Water leaking through a hot silica furnace tube: does the flux follow √p or p?

QUESTION

A fused-silica furnace tube has a wall 2 mm thick and sits at 1100 °C. Outside is room air with 0.02 atm of water vapour. Inside, dry nitrogen at 1 atm total pressure flows through at 0.008 mol/s. The hot wall area is 0.6 m², and I treat the wall as a plane slab.

Water dissolves in the silica as H₂O molecules, which move, and reacts with the network to form hydroxyl, which does not:

H₂O + Si–O–Si ⇌ 2 SiOH

For a model silica at this temperature I use these assumed parameters:

• Solubility of molecular water: H = 3 × 10¹⁷ cm⁻³ atm⁻¹
• Diffusivity of molecular water: D = 10⁻⁷ cm²/s
• Equilibrium constant: K = S²/C = 3 × 10²² cm⁻³

Here C counts H₂O molecules and S counts OH groups, both per unit volume. The network sites are taken as so numerous that their concentration is constant and is absorbed in K.

1. What is the steady hydroxyl profile through the wall?
2. How much water gets into the nitrogen? The surface hydroxyl goes as √p, so I expected the flux to go as √p too.
3. How long does a new, water-free wall take to get there?

ANSWER

The flux is proportional to p, not √p. The hydroxyl falls as the square root of the distance left to the dry face.

Step 1: the profile

Put x = 0 at the outer, wet face and x = L at the inner, dry face. Let r be the net number of water molecules consumed by the reaction per unit volume and time. With mass-action kinetics,

r = k₁C − k₂S², K = k₁/k₂

Each molecule consumed makes two OH groups, and only the molecules diffuse, so

∂C/∂t = D ∂²C/∂x² − r
∂S/∂t = 2r

In the steady state the second equation gives r = 0. Immobile hydroxyl therefore sits in equilibrium with the local water, S² = KC, however fast or slow the reaction is. The first equation then reduces to d²C/dx² = 0.

The outer face is in equilibrium with the vapour, C(0) = C₀ = Hp, and the inner face is dry, C(L) = 0. Hence

C(x) = C₀(1 − x/L)
S(x) = S₀(1 − x/L)^(1/2), with S₀ = √(KC₀) = √(KHp)

Numbers for the outer face:

C₀ = (3 × 10¹⁷ cm⁻³ atm⁻¹)(0.02 atm) = 6.00 × 10¹⁵ cm⁻³
S₀ = √[(3 × 10²² cm⁻³)(6.00 × 10¹⁵ cm⁻³)] = 1.34 × 10¹⁹ cm⁻³

Inside the wall:

x = 0.5 mm: S = 1.16 × 10¹⁹ cm⁻³
x = 1.0 mm: S = 9.49 × 10¹⁸ cm⁻³
x = 1.5 mm: S = 6.71 × 10¹⁸ cm⁻³

Three quarters of the way through, half of the surface hydroxyl concentration is still there.

How does the hydroxyl profile differ from that of the dissolved molecular water? The plot shows S/S₀ and C/C₀ in the steady state through the 2 mm wall. The molecular water falls along a straight line, while the hydroxyl stays above it inside the wall and drops ever more steeply towards the dry face.

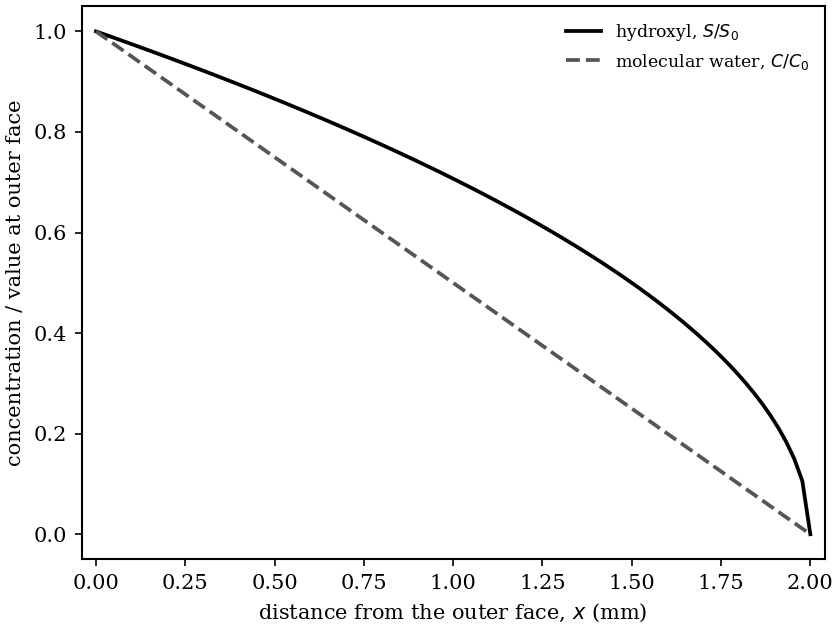

Step 2: the flux

The flux, counted in H₂O molecules towards the inside, is

J = −D dC/dx = DC₀/L = DS₀²/(KL) = DHp/L

This settles the √p puzzle. S₀ does go as √p, but the flux contains S₀², so it goes as p. Doubling the vapour pressure doubles J and raises S₀ by a factor √2. K cancels from the last form: at fixed H and D, it sets how much hydroxyl the wall holds, not how much water gets through in the steady state.

The same flux can be written in terms of hydroxyl by inserting C = S²/K:

J = −(2DS/K) dS/dx

The factor in brackets acts as a concentration-dependent coefficient. It vanishes at the dry face while the slope of S grows without bound there, and their product stays constant. Using the surface value 2DS₀/K with the mean slope S₀/L would give twice the correct flux.

With L = 0.200 cm,

J = (10⁻⁷ cm²/s)(6.00 × 10¹⁵ cm⁻³)/(0.200 cm) = 3.00 × 10⁹ cm⁻² s⁻¹

Over the whole hot area, 6000 cm², the leak is

JA = 1.80 × 10¹³ molecules/s = 2.99 × 10⁻¹¹ mol/s

Dividing by the nitrogen flow gives the water fraction at the outlet:

y = (2.99 × 10⁻¹¹ mol/s)/(0.008 mol/s) = 3.74 × 10⁻⁹

That is 3.74 parts per billion by mole, for nitrogen that enters with no water.

Is the inner face dry enough for C(L) = 0? Take the gas as mixed across the bore. Its water pressure is then highest at the outlet, where it equals y × 1 atm = 3.74 × 10⁻⁹ atm. A nonzero C(L) changes the flux to D(C₀ − C(L))/L, so the fractional reduction is at most

(3.74 × 10⁻⁹ atm)/(0.02 atm) = 1.87 × 10⁻⁷

This is below one part in a million, so the dry boundary condition is consistent with the answer.

Step 3: the wait

Count all the water in the wall as N = C + S/2, since two OH groups store one H₂O. Adding the first rate equation to half the second removes r:

∂N/∂t = D ∂²C/∂x²

Multiply by x and integrate across the wall, by parts on the right. With C(0) = C₀ and C(L) = 0 held fixed, and J_out(t) the flux leaving the inner face,

d/dt ∫₀ᴸ xN dx = −L J_out + DC₀ = L(J − J_out)

Now integrate over time, starting from a water-free wall. The total water delivered per unit area up to time t is

Q(t) = Jt − (1/L) ∫₀ᴸ xN dx

As the wall approaches its steady profile, this approaches the straight line J(t − t_lag), where

t_lag = (1/(LJ)) ∫₀ᴸ x(S/2 + C) dx, evaluated with the steady profiles

The two integrals are

∫₀ᴸ x(1 − x/L)^(1/2) dx = 4L²/15
∫₀ᴸ x(1 − x/L) dx = L²/6

and so

t_lag = 2KL²/(15DS₀) + L²/(6D)

The terms are:

Hydroxyl: 2(3 × 10²² cm⁻³)(0.200 cm)²/[15(10⁻⁷ cm²/s)(1.34 × 10¹⁹ cm⁻³)] = 1.19 × 10⁸ s
Molecular water: (0.200 cm)²/[6(10⁻⁷ cm²/s)] = 6.67 × 10⁴ s

Together they give t_lag = 1.19 × 10⁸ s, or 3.8 years of 3.15576 × 10⁷ s each. In this model a new wall spends years filling its hydroxyl sites before the leak settles. Drier room air lengthens the hydroxyl part, because that part goes as 1/S₀ and hence as 1/√p.

Result

• Profile: S(x) = S₀(1 − x/L)^(1/2), with S₀ = 1.34 × 10¹⁹ cm⁻³
• Steady flux: J = DS₀²/(KL) = 3.00 × 10⁹ cm⁻² s⁻¹, proportional to p
• Water at the nitrogen outlet: 3.74 parts per billion by mole
• Time lag from a water-free wall: 3.8 years

These numbers belong to the model silica with the assumed H, D and K. The formulas rest on a plane wall at uniform temperature, constant H, D and K, immobile hydroxyl, and fixed water concentrations at the two faces.